QUESTION: How much can a one-time-programmable array store over eight updates?

I have a floating-gate array with binary cells: 0 is erased, 1 is programmed. Programming takes a cell from 0 to 1, and there is no erase. Starting with every cell at 0, I want to write new data 8 times. Before each write the encoder reads the current state. The reader knows the number of the latest write and sees the present state without error, but not the earlier states. Added over all the writes, how many bits per cell can I store?

ANSWER

Let n be the number of cells and t the fixed number of writes. Write i stores one of Mᵢ messages, so the total is (1/n) Σ log₂ Mᵢ bits per cell. The sum capacity is the supremum of this total over all n and all error-free codes.

**Wrong attempt (the result is false)**

(1) The encoder knows the state, so it can adapt each write to it.
(2) A binary cell has two values, so each write has capacity log₂ 2 = 1 bit per cell.
(3) Adding the writes gives t bits per cell, here 8.

**The symptom**

Each message is read from the state after its write, so different message sequences must leave different histories of the array. A total of t bits per cell calls for 2ᵗ histories per cell, here 256. But a cell is programmed at one of the t writes or never, which makes t + 1 histories, here 9.

**The faulty line**

It is line (2). From a state with e erased cells, 2ᵉ states can be reached, so the next write carries at most e/n bits per cell. Knowing the state does not free the programmed cells.

**Mended derivation**

Upper bound: n cells have (t+1)ⁿ histories, so M₁M₂…Mₜ ≤ (t+1)ⁿ. The total is therefore at most log₂(t+1) bits per cell.

Reaching it: take n = (t+1)k and program exactly k fresh cells in each write. Before write i, (t+2−i)k cells are erased, which leaves

Nᵢ = C((t+2−i)k, k)

possible next states, where C(a, b) is the binomial coefficient.

For each write, give all 2ⁿ array states random, independent, uniform labels from 1 to Mᵢ = ⌊Nᵢ/(2n)⌋, with k large enough that Mᵢ ≥ 1. The encoder moves to a possible next state whose label is the message, and the reader looks up the label.

For a given state and message, no such next state exists with probability (1 − 1/Mᵢ)^Nᵢ ≤ exp(−Nᵢ/Mᵢ) ≤ e⁻²ⁿ. There are at most 4ⁿ pairs of state and message, so the expected number of failures is at most (4/e²)ⁿ < 1. Some labelling therefore has no failure at all.

The factor 2n and the rounding cost a vanishing number of bits per cell as k → ∞. The product of the Nᵢ telescopes:

N₁N₂…Nₜ = n!/(k!)ᵗ⁺¹

By Stirling's formula, (1/n) log₂ of this tends to log₂(n/k) = log₂(t+1). The two bounds meet:

sum capacity = log₂(t+1) bits per cell.

**Size of the error**

For your 8 writes the sum capacity is 3.17 bits per cell. The wrong attempt claims 8, which is too high by 4.83 bits per cell, or a factor of 2.52. The average per write is 0.396 bits per cell instead of 1.

Line (3) of the wrong attempt, the false total of t bits per cell, is plotted together with the sum capacity log₂(t+1) against the number of writes t; the lines have a meaning only at whole t. The two agree for a single write, and the gap between them widens with every further write.

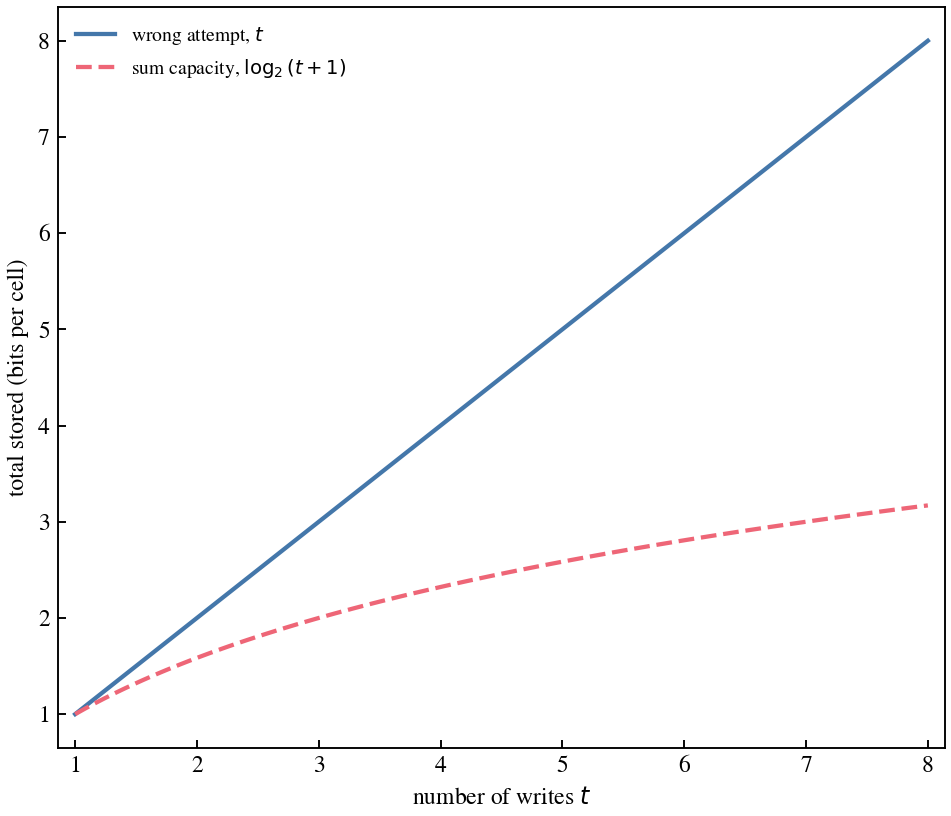

